Electron density of a beam-sustained attaching plasma: response to changes

Model

An electron beam passes through a foil into nitrogen (molecular mass M = 28 amu) at p = 10⁵ Pa and T = 300 K. Behind the foil its energy is 100 keV and its current density has magnitude jb = 1 mA/cm². The gas carries an attaching trace of mole fraction y = 10⁻⁴. The following parameters are assumed, so all numerical results are those of a model gas:

mass stopping power s = 3.5 MeV cm²/g
energy spent per electron–ion pair W = 35 eV
electron–ion recombination coefficient b = 10⁻⁷ cm³/s
ion–ion recombination coefficient bᵢ = 2 × 10⁻⁶ cm³/s
two-body attachment coefficient kₐ = 10⁻¹⁰ cm³/s

Premises: the plasma is a steady, uniform layer of thickness 1 cm with constant stopping power. The energy lost by the beam is spent locally and is the sole source of ionisation. Transport losses and detachment are omitted. The trace does not affect s or W. Ions are singly charged, and neutrality, with beam electrons left out, reads n₊ = nₑ + n₋. Until the last section we take n₋ ≪ nₑ and set n₊ = nₑ.

Question

Predict the sign and size of the change in nₑ when, with the other inputs fixed,

(a) jb is doubled;
(b) y is doubled;
(c) b is doubled;
(d) p is doubled;
(e) p is doubled, but attachment is three-body, with a frequency proportional to p² and the same starting value;
(f) the trace is removed.

Steady density

The gas density is N = p/(kT), with k Boltzmann's constant. The stopping power is L = sMN = 3.93 keV/cm, so the layer takes 3.9 % of the beam energy. With e the elementary charge, the beam flux is jb/e, and each beam electron makes L/W pairs per unit length. The pair source and attachment frequency are

S = (jb/e)L/W,  νₐ = kₐyN.  (1)

Production balances attachment plus recombination:

S = νₐnₑ + bnₑ².  (2)

The positive root is

nₑ = 2S/(νₐ + √(νₐ² + 4bS)).  (3)

Without attachment, nₑ = √(S/b). For νₐ² ≫ 4bS, nₑ approaches S/νₐ.

At the starting point S = 7.01 × 10¹⁷ cm⁻³ s⁻¹, νₐ = 2.41 × 10⁵ s⁻¹ and nₑ = 1.70 × 10¹² cm⁻³.

Prediction by reasoning

Let f = νₐnₑ/S be the share of electrons lost by attachment; here f = 0.587. By (2), 1 − f = bnₑ²/S, hence

f²/(1 − f) = νₐ²/(bS).  (4)

So f rises with νₐ²/(bS) and stays between 0 and 1. Differentiating (2) and dividing by S gives

d ln S = f(d ln νₐ + d ln nₑ) + (1 − f)(d ln b + 2 d ln nₑ),

d ln nₑ = [d ln S − f d ln νₐ − (1 − f) d ln b]/(2 − f).  (5)

For a changed parameter X define γ = d ln nₑ/d ln X. Doubling X multiplies nₑ by 2 raised to the mean of γ over ln X. The range of γ therefore bounds the factor.

(a) S ∝ jb, so γ = 1/(2 − f). The density rises by a factor between √2 and 2.

(b) νₐ ∝ y, so γ = −f/(2 − f). The density falls, with a factor between 1/2 and 1.

(c) γ = −(1 − f)/(2 − f). The density falls, with a factor between 1/√2 and 1.

(d) S and νₐ both grow as p, so γ = (1 − f)/(2 − f). The density rises by a factor between 1 and √2.

(e) S ∝ p and νₐ ∝ p², so γ = (1 − 2f)/(2 − f). The sign depends on f. Here f starts above 1/2 and grows with p by (4), so the density falls.

(f) One loss channel closes. Since bnₑ² = (1 − f)S before the change, the density rises by the factor 1/√(1 − f) = 1.56.

Calculation

The estimate 2^γ uses the starting value of f. The calculated factor is the ratio of (3) after and before the change.

Change | γ | Estimate 2^γ | Calculated factor
(a) jb doubled | 0.707 | 1.63 | 1.60
(b) y doubled | -0.415 | 0.75 | 0.69
(c) b doubled | -0.293 | 0.82 | 0.80
(d) p doubled, two-body | 0.293 | 1.22 | 1.20
(e) p doubled, three-body | -0.122 | 0.92 | 0.75

For (f), √(S/b) = 2.65 × 10¹² cm⁻³, which is 1.56 times the starting density.

Each estimate has the right direction but lies above the calculated factor. By (4), f falls during (a) and (c) and rises during (b), (d) and (e). In all five cases this lowers γ along the way.

In (e) the density has a maximum in pressure at f = 1/2, where (4) gives νₐ²/(bS) = 1/2. This ratio scales as p³, so the maximum lies at [bS/(2νₐ²)]^(1/3) times the starting pressure, with starting values in the bracket. That is 8.44 × 10⁴ Pa, below the starting pressure.

The electron density nₑ from (3) is plotted against pressure for two-body attachment, three-body attachment and no trace, with jb = 1 mA/cm² and the other inputs fixed. The two curves with attachment cross at the starting pressure, 10⁵ Pa, where they share the same νₐ. The two-body density keeps rising, though more slowly than the √p of the gas without the trace, while the three-body density passes its maximum at 8.44 × 10⁴ Pa and then falls.

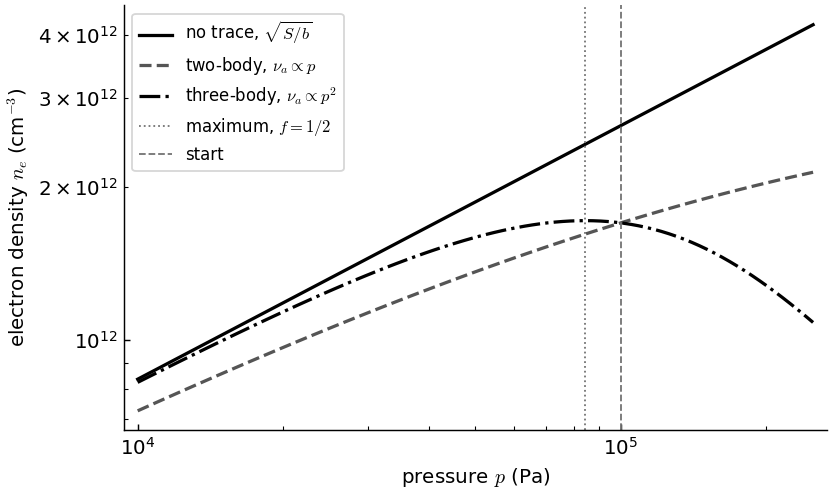

Check of the negative ions

With negative ions retained, the balances are

S = νₐnₑ + bnₑn₊,  νₐnₑ = bᵢn₋n₊.  (6)

Inserting n₊ = nₑ + n₋ and eliminating n₋ gives

S = νₐ[1 + (b/bᵢ)(nₑ/n₊)]nₑ + bnₑ².

This is (2) with νₐ raised by a factor below 1 + b/bᵢ. By (b), γ for νₐ lies between −1 and 0. Hence (3) exceeds the solution of (6) by a factor below 1 + b/bᵢ, whatever the negative-ion fraction.

At the starting point this bound is 1.05. Solving (6) numerically gives n₋/n₊ = 0.063 and an electron density 1.9 % below (3). With bᵢ fixed, the bound is too tight to move any of the calculated factors across 1, so all six signs hold with negative ions included.